\section{Glass transition of a Si-doped Te-rich glass from temperature-dependent constraints}

\subsection*{Problem}

A model phase-change glass has the composition $(\mathrm{Ge}_{y}\mathrm{Te}_{1-y})_{1-x}\mathrm{Si}_{x}$ with $y=0.15$. Here $x$ is the atomic fraction of Si, and the undoped glass, $x=0$, is the reference. In the model every Ge and Si atom has four bonds and every Te atom has two non-collinear bonds. Bond lengths and the bond angles at Ge and Si stay constrained at all temperatures considered. The bond angle at a Te atom can be released thermally.

The data are as follows. The model parameters are assumed values.

\begin{itemize}
\item Assumed glass transition temperature of the reference: $T_0=400\ \mathrm{K}$.
\item Assumed activation free energy for releasing a Te angle: $\Delta F=1.12\ \mathrm{eV}$.
\item Assumed attempt frequency: $\nu=$ 10¹² s$^{-1}$.
\item Assumed observation time: $t_{\mathrm{obs}}=100\ \mathrm{s}$.
\item Assumed high-temperature limit of the viscosity: $\eta_\infty=$ 10⁻³ Pa\,s.
\item Viscosity that defines the glass transition: $\eta_g=$ 10¹² Pa\,s.
\end{itemize}

The equilibrated liquid obeys the Adam--Gibbs law. Its barrier factor and $\eta_\infty$ depend on neither composition nor temperature. Its configurational entropy is proportional to the number of floppy modes, with a factor that is likewise constant.

\begin{enumerate}
\item[(a)] Derive the equation that fixes $T_g(x)$, and show that it has one solution for each composition considered.
\item[(b)] Calculate $T_g$ for $x=0.03$, $0.06$ and $0.10$.
\item[(c)] Find the initial slope $dT_g/dx$, and compare it with the slope obtained when the Te constraints are frozen at their reference state.
\item[(d)] Find the equilibrium viscosity at $T_0$ of the liquid with $x=0.03$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) From viscosity to constraints.}
Let $S_c$ be the configurational entropy per atom and $B$ the barrier factor, an energy per atom. The Adam--Gibbs law reads
\begin{equation}
\eta(T,x)=\eta_\infty\exp\!\left[\frac{B}{T\,S_c(T,x)}\right].
\label{eq:ag}
\end{equation}
At $T=T_g(x)$ the left side equals $\eta_g$ for every composition. Taking the logarithm gives
\begin{equation}
T_g(x)\,S_c\bigl(T_g(x),x\bigr)=\frac{B}{\ln(\eta_g/\eta_\infty)} .
\label{eq:ts}
\end{equation}
The right side does not depend on $x$.

An atom has three translational degrees of freedom. If $n$ independent constraints per atom are active, a large network has $f=3-n$ floppy modes per atom. The entropy premise is $S_c=k_B\sigma f$ with a constant dimensionless $\sigma$, and it requires $f>0$. Inserting it into Eq.~\eqref{eq:ts} for the doped glass and for the reference, and dividing, gives
\begin{equation}
\frac{T_g(x)}{T_0}=\frac{3-n(T_0,0)}{3-n\bigl(T_g(x),x\bigr)} .
\label{eq:main}
\end{equation}
Each constraint number is taken at the glass transition temperature of its own composition. The unknown $T_g(x)$ therefore stands on both sides.

\paragraph{Counting the constraints.}
The fraction of fourfold atoms, Ge and Si together, is
\begin{equation}
c(x)=y(1-x)+x=y+(1-y)x .
\label{eq:c}
\end{equation}
Each bond length is one constraint shared by two atoms, so an atom with $r$ bonds contributes $r/2$. The average over the network is
\begin{equation}
\frac{4c+2(1-c)}{2}=1+c .
\end{equation}
The directions of $r$ bonds have $2r$ degrees of freedom. Three of these are rotations of the whole set, which leave all angles unchanged. Hence $2r-3$ independent angular constraints remain: five at Ge or Si, and one at Te. If a fraction $q(T)$ of the Te angles is constrained,
\begin{equation}
n(T,x)=1+6c+(1-c)\,q(T),\qquad
f(T,x)=2-6c-(1-c)\,q(T).
\label{eq:n}
\end{equation}

\paragraph{The active fraction.}
A Te angle counts as constrained if no release event occurs during $t_{\mathrm{obs}}$. Release events have the rate $\nu e^{-\Delta F/k_BT}$. The probability $P(t)$ that none has occurred by time $t$ obeys $dP/dt=-\nu e^{-\Delta F/k_BT}P$ with $P(0)=1$. Therefore
\begin{equation}
q(T)=P(t_{\mathrm{obs}})=e^{-\Lambda(T)},\qquad
\Lambda(T)=\nu t_{\mathrm{obs}}\,e^{-\Delta F/k_BT}.
\label{eq:q}
\end{equation}

\paragraph{One solution.}
Equation~\eqref{eq:main} is equivalent to
\begin{equation}
T_g\,f(T_g,x)=T_0\,f(T_0,0).
\label{eq:solve}
\end{equation}
From Eqs.~\eqref{eq:n} and \eqref{eq:q},
\begin{equation}
\frac{\partial (Tf)}{\partial T}=f+(1-c)\,q\,\Lambda\,\frac{\Delta F}{k_BT}.
\label{eq:mono}
\end{equation}
This derivative is positive wherever $f>0$. Since $q$ falls with temperature, $f$ rises, and the temperatures with $f>0$ form one interval that extends to infinity. At its lower end $Tf$ tends to zero. As $T\to\infty$, $f$ tends to $2-6c-(1-c)e^{-\nu t_{\mathrm{obs}}}$, which is positive for the compositions considered, so $Tf$ grows without bound. It thus takes the positive value on the right of Eq.~\eqref{eq:solve} exactly once.

\paragraph{(b) Numerical values.}
At the reference temperature $k_BT_0=34.5\ \mathrm{meV}$, so
\begin{equation}
\frac{\Delta F}{k_BT_0}=32.5,\qquad
\Lambda(T_0)=0.774,\qquad q(T_0)=0.461.
\end{equation}
With $c(0)=y$, Eq.~\eqref{eq:n} gives
\begin{equation}
f(T_0,0)=2-6(0.15)-(1-0.15)(0.461)=0.708,
\end{equation}
and the right side of Eq.~\eqref{eq:solve} is
\begin{equation}
T_0f(T_0,0)=(400\ \mathrm{K})(0.708)=283\ \mathrm{K}.
\end{equation}
For $x=0.03$ the fourfold fraction is $c=0.175$. The equation to be solved is
\begin{equation}
T_g\left[2-6(0.175)-(1-0.175)\,q(T_g)\right]=283\ \mathrm{K}.
\end{equation}
Its root is $T_g=405.5\ \mathrm{K}$. The same procedure for the other compositions gives

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $c$ & $q(T_g)$ & $n(T_g,x)$ & $T_g$ (K)\\
\hline
0 & 0.150 & 0.461 & 2.292 & 400.0\\
0.03 & 0.175 & 0.302 & 2.302 & 405.5\\
0.06 & 0.201 & 0.134 & 2.313 & 412.1\\
0.10 & 0.235 & 0 & 2.410 & 479.9\\
\hline
\end{tabular}
\end{center}

As a check, multiplying $3-n$ by $T_g$ in the last row returns $283\ \mathrm{K}$, the reference product.

The temperature dependence of $n$ decides the result. If all Te angles were counted as constrained, $q=1$, Eq.~\eqref{eq:n} would give $n=2+5c$. For $x=0.06$ this is $n=3.005$, which exceeds 3. The number of floppy modes would be negative, and Eq.~\eqref{eq:main} would give no positive $T_g$. With the constraints that are active at $T_g$, the same composition has a finite transition temperature.

At $x=0.10$ the released fraction is so close to one that $q$ can be set to zero without changing the tabulated temperature. Equation~\eqref{eq:solve} then becomes explicit:
\begin{equation}
T_g=\frac{T_0f(T_0,0)}{2-6c}
=\frac{283\ \mathrm{K}}{0.590}
=479.9\ \mathrm{K}.
\label{eq:explicit}
\end{equation}

\paragraph{(c) Slope with composition.}
Differentiate Eq.~\eqref{eq:solve} with respect to $x$, using $dc/dx=1-y$ and $\partial f/\partial c=-(6-q)$. With Eq.~\eqref{eq:mono} this gives
\begin{equation}
\frac{dT_g}{dx}=
\frac{T_g\,(1-y)(6-q)}
{f+(1-c)\,q\,\Lambda\,\Delta F/(k_BT_g)} ,
\label{eq:slope}
\end{equation}
where $q$, $\Lambda$ and $f$ are taken at $T_g(x)$. The numerator is positive because $q\le 1$, so Si raises $T_g$. The second term in the denominator describes the release of Te angles as $T_g$ rises. It is positive and reduces the slope.

At $x=0$ the two terms in the denominator are $0.708$ and $9.86$. The slope is
\begin{equation}
\left.\frac{dT_g}{dx}\right|_{x=0}=178\ \mathrm{K},
\end{equation}
or $1.78\ \mathrm{K}$ per atomic percent of Si. Freezing $q$ at $q(T_0)$ removes the second term and gives $26.6\ \mathrm{K}$ per atomic percent.

The finite change shows the same effect. For $x=0.03$, frozen Te constraints would give
\begin{equation}
T_g^{\mathrm{frozen}}
=\frac{T_0f(T_0,0)}{f(T_0,x)}
=\frac{283\ \mathrm{K}}{0.567}
=499.7\ \mathrm{K},
\end{equation}
whereas the self-consistent value is $405.5\ \mathrm{K}$. The difference arises because $q$ falls from $0.461$ to $0.302$ between $T_0$ and $T_g(x)$. The released Te angles offset part of the constraints that Si adds.

Once the Te angles are released, this compensation is exhausted. At $x=0.10$ Eq.~\eqref{eq:slope} gives $41.5\ \mathrm{K}$ per atomic percent, more than ten times the initial slope.

At what Si content does the release of Te angles stop holding back the rise of $T_g$? The plot shows the self-consistent $T_g(x)$ and the explicit result for $q=0$, both with $y=0.15$, $T_0=400\ \mathrm{K}$, $\Delta F=1.12\ \mathrm{eV}$, $\nu=$ 10¹² s$^{-1}$ and $t_{\mathrm{obs}}=100\ \mathrm{s}$. The self-consistent curve rises slowly at first, then bends upward and merges with the $q=0$ curve between $x=0.06$ and $x=0.10$.

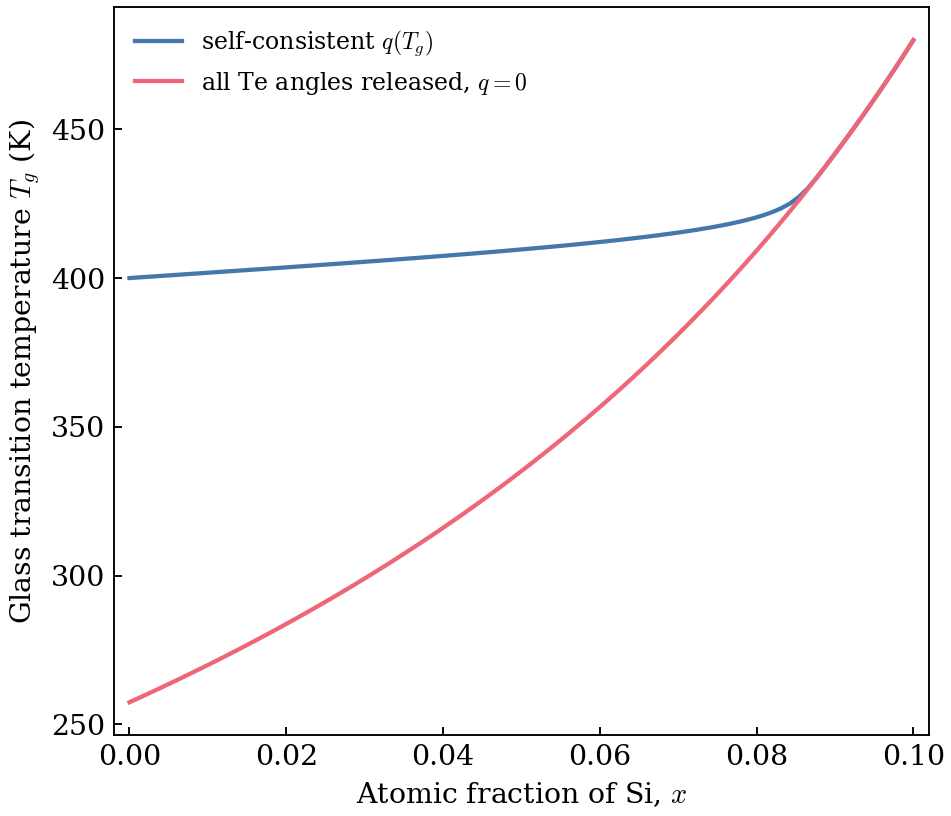

\paragraph{(d) Viscosity at the reference temperature.}
The reference fixes the remaining combination of parameters in Eq.~\eqref{eq:ag}:
\begin{equation}
\frac{B}{\sigma}=k_BT_0\,f(T_0,0)\,\ln\frac{\eta_g}{\eta_\infty}
=0.843\ \mathrm{eV}.
\end{equation}
At $T=T_0$ the temperature cancels from the ratio of the exponents for the doped and undoped liquids, which leaves
\begin{equation}
\ln\frac{\eta(T_0,x)}{\eta_\infty}
=\frac{f(T_0,0)}{f(T_0,x)}\,
\ln\frac{\eta_g}{\eta_\infty}.
\label{eq:visc}
\end{equation}
Here $q$ has the same value $q(T_0)$ in both liquids, because the temperature is the same. For $x=0.03$ the ratio of floppy modes is $0.708/0.567=1.25$. The viscosity is therefore $\eta(T_0,x)=$ 5.5 × 10¹⁵ Pa\,s, which is larger than $\eta_g$ by a factor of 5500.

\paragraph{Result.}
In this model, $x=0.03$ raises the glass transition temperature by $5.5\ \mathrm{K}$, and $x=0.10$ raises it by $79.9\ \mathrm{K}$. Both values follow from Eq.~\eqref{eq:main} with the constraints evaluated self-consistently at $T_g$.